Images off the minimum-energy path: what happens to the barrier bound

Result and conventions

A chain of images samples the energy V(R) between two minima. R collects the Cartesian coordinates of all mobile atoms, and distances are ordinary lengths in this coordinate space, without mass weighting. The minimum-energy path is a smooth curve R(s) with arc length s. At each of its points the gradient of V is parallel to the unit tangent t(s). Write E(s) = V(R(s)), and let E* be the energy at the saddle s*, the highest point of the path. Energies are counted from the relaxed initial minimum, so E* is the barrier.

The result reads: if the images lie exactly on the path, neighbours are an arc length h apart, and |E″(s)| ≤ K within h/2 of the saddle, then the highest image underestimates the barrier by at most K h²/8.

This page examines the premise that the images lie exactly on the path. The error is counted as

u = E* − (energy of the highest image).

A positive u is an underestimate of the barrier, a negative u an overestimate.

Where the assumption enters

The saddle lies between two neighbouring images or on one of them. The nearest image j is therefore at a distance x ≤ h/2 from it along the path. Since E′(s*) = 0, Taylor's theorem with integral remainder gives, for an image on the right of the saddle,

E(s_j) = E* + ∫₀ˣ (x − t) E″(s* + t) dt ≥ E* − K x²/2 ≥ E* − K h²/8.

The left side follows by reflection. The highest image is at least as high as image j, so u ≤ K h²/8. No point of the path lies above E*, so u ≥ 0.

The assumption is used twice:

1. The energy of image i is set equal to E(s_i), which turns a problem in many coordinates into one in s.
2. The energy of each image is taken to be at most E*. This makes the error one-sided.

Both steps have to be redone for an image beside the path.

The first correction

Let image i sit at R(s_i) + n_i, where R(s_i) is the nearest point of the path, called the foot of the image. For a foot in the interior of the path, the distance is stationary with respect to s, so n_i is perpendicular to t(s_i). From here on, h is the arc spacing of neighbouring feet.

Expand V about the foot, with H the matrix of second derivatives there:

V_i = E(s_i) + ∇V·n_i + ½ n_i·H n_i + remainder.

The linear term is zero, because ∇V is parallel to t and n_i is perpendicular to t. The first correction is therefore quadratic:

w_i = ½ n_i·H n_i.

If the third derivative of V along the displacement is at most M in magnitude, the remainder is at most M d_i³/6, where d_i = |n_i|. The formulas below keep terms through second order in d_i.

Assume that the path is a valley at the images: for every perpendicular direction the stiffness lies between k₁ and k₂, with 0 < k₁ ≤ k₂. Then

½ k₁ d_i² ≤ w_i ≤ ½ k₂ d_i².

Each displaced image is raised. For the nearest image j this gives V_j ≥ E* − K h²/8 + ½ k₁ d_j². For every image it gives V_i ≤ E* + ½ k₂ d², where d is the largest displacement. Together:

−½ k₂ d² ≤ u ≤ K h²/8 − ½ k₁ d_j².

The upper limit K h²/8 survives, and is even lowered. The lower limit zero is lost: the highest image can now lie above the saddle.

A simple case shows the correction by itself. Let all interior images have the same transverse energy w, and let the highest image be an interior one. Adding w to all of them leaves their order unchanged, so

u = u₀ − w,

where u₀ is the error of the same feet with the images on the path.

A curved path as a check

Take two coordinates and a path that is an arc of a circle of radius ρ₀. With polar coordinates ρ and θ, let

V = E(ρ₀θ) + ½ k (ρ − ρ₀)².

At ρ = ρ₀ the radial derivative is zero, so the arc satisfies the gradient condition. An image moved outwards by q has the energy E(ρ₀θ) + ½ k q². The radius of the path does not appear in the correction.

It does appear in the spacing. Two feet an arc length h apart subtend the angle h/ρ₀, so the displaced images are (ρ₀ + q)h/ρ₀ = h(1 + q/ρ₀) apart along their own circle. On the inside of the bend q is negative and this distance is smaller than h. Putting it into K h²/8 would understate the gap between the feet, which is why h is measured on the path.

From displacement to residual force

The displacement n_i requires the position of the path. The perpendicular force can be obtained from the force at the image if the tangent t(s_i) is known. To first order in n_i, the force perpendicular to t(s_i) is f_i = −A n_i, where A is the part of H that acts within the perpendicular directions. Inserting n_i = −A⁻¹f_i gives

w_i = ½ f_i·A⁻¹ f_i ≤ F²/(2k₁), with F = |f_i|.

At a given residual force, the softest transverse direction permits the largest energy error. At a given displacement, the stiffest one does. For a single transverse stiffness k the two forms agree: F = k d and w = F²/(2k) = ½ k d².

To keep the correction below a fraction η of the discretisation bound, it is sufficient that F²/(2k₁) ≤ η K h²/8, or

F ≤ (h/2) √(η K k₁).

The permitted force is proportional to h. A chain with half the spacing needs half the force tolerance to keep the same fraction.

Size for a Ga hop on GaAs(001)

The model is a single hop of a Ga adatom between equivalent sites on GaAs(001), with the energy

V(s, q) = B sin²(πs/L) + ½ k q².

Here q is one transverse coordinate, and any others stay at their relaxed values. The assumed parameters are a barrier B = 0.6 eV, a path length L = 0.45 nm and a transverse stiffness k = 300 eV/nm². The image spacing is h = 0.05 nm. The energies below belong to this model.

Step 1: curvature. Differentiating twice gives E″(s) = (2π²B/L²) cos(2πs/L). Its largest magnitude is K = 2π²B/L² = 58.5 eV/nm², reached at the saddle s = L/2.

Step 2: bound for images on the path. K h²/8 = 18.3 meV.

Step 3: error of this particular chain. The path contains L/h = 9 intervals, so the saddle lies midway between images 4 and 5, counting the initial minimum as image 0. Both are h/2 from the saddle, and

u₀ = B sin²(πh/(2L)) = 18.1 meV.

This is below the bound, as required.

Step 4: correction. Let every interior image be displaced by an assumed d = 0.005 nm. Then

w = ½ k d² = 3.75 meV,

which is 20.5 percent of the discretisation bound. The residual force is k d = 1.50 eV/nm. The error becomes u = u₀ − w = 14.3 meV. The highest image still underestimates the barrier, but by less than it would on the path.

The same u results if image 4 alone is displaced. Images 4 and 5 start at equal energy, and the raised one becomes the highest.

The next table varies the assumed displacement at fixed h.

d (nm) | force k d (eV/nm) | correction w (meV) | error u (meV)
0.002 | 0.600 | 0.600 | 17.5
0.005 | 1.50 | 3.75 | 14.3
0.01 | 3 | 15 | 3.09
0.02 | 6 | 60 | −41.9

In the last row the sign has changed: the highest image lies above the saddle. The correction equals the bound K h²/8 at

d = (h/2) √(K/k) = 0.0110 nm.

When all interior images are displaced by more than this, the model gives an overestimate wherever the feet sit relative to the saddle.

For η = 0.1, the force criterion of the previous section gives F ≤ 1.05 eV/nm at this spacing.

Effect on the hop rate

Let the rate be proportional to exp(−barrier/(k_B T)) with a fixed prefactor. The estimated rate divided by the model's rate is then exp(u/(k_B T)). At 850 K this ratio is 1.28 for images on the path and 1.22 for images displaced by 0.005 nm. The displacement alone multiplies the estimated rate by exp(−w/(k_B T)) = 0.950.

The two errors, one set by h and one by d, partly cancel.

Why adding images does not remove it

Hold d = 0.005 nm and reduce h. The bound K h²/8 falls as h², while w stays the same. They are equal at

h = 2d √(k/K) = 0.0226 nm.

Below this spacing the upper limit K h²/8 − w is negative, and the chain overestimates the barrier.

The sign can change earlier. Halving the spacing to 0.0250 nm gives 18 intervals, and image 9 then has its foot at the saddle. Its on-path error is zero, so u = −w = −3.75 meV. Each further halving keeps a foot at the saddle and leaves u unchanged. The remaining error is removed by relaxing the images towards the path, not by adding more of them.

Step 4, the subtraction of w, is applied here to the upper limit K h²/8 over a range of spacings, with B = 0.6 eV, L = 0.45 nm, k = 300 eV/nm² and every interior image displaced by d = 0.005 nm. The upper limit for displaced images crosses zero at h = 0.0226 nm, while the limit for images on the path stays positive down to h = 0. The points show the chains with 9, 18 and 36 intervals: the first halving takes the error from positive to −w, and the second leaves it there.

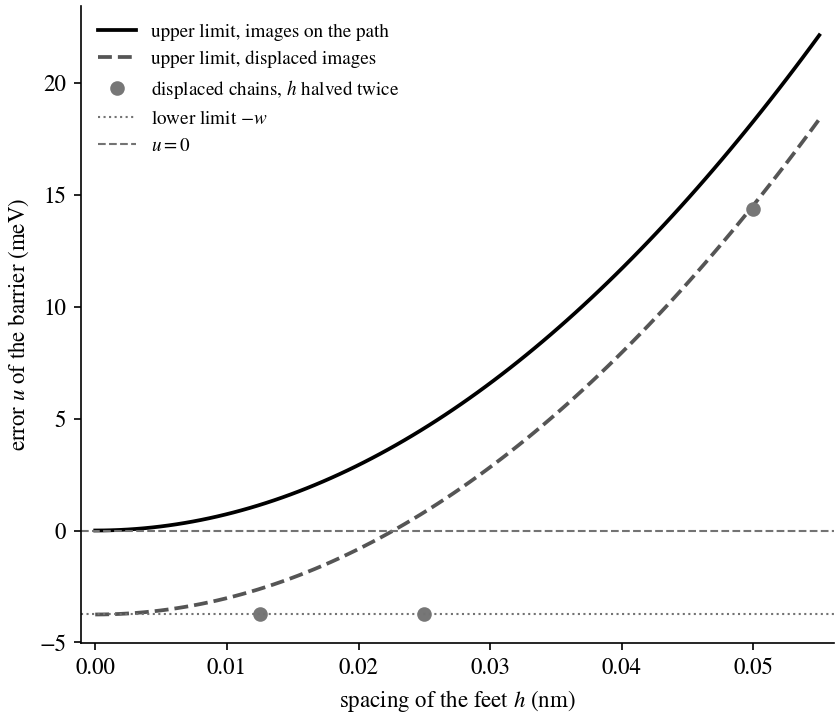

If A and f_i are known at every displaced image, w_i can instead be subtracted from each V_i. This restores E(s_i) through second order in the displacement, and with it the one-sided bound 0 ≤ u ≤ K h²/8 to that order.

Summary of the corrected statement

Premises: feet at arc spacing h, |E″| ≤ K within h/2 of the saddle, transverse stiffness between k₁ > 0 and k₂ at the images, a relaxed initial minimum, and terms kept through second order in the displacement.

Result: −½ k₂ d² ≤ u ≤ K h²/8 − ½ k₁ d_j², where d is the largest displacement and d_j that of the image whose foot is nearest to the saddle. Setting all displacements to zero returns 0 ≤ u ≤ K h²/8.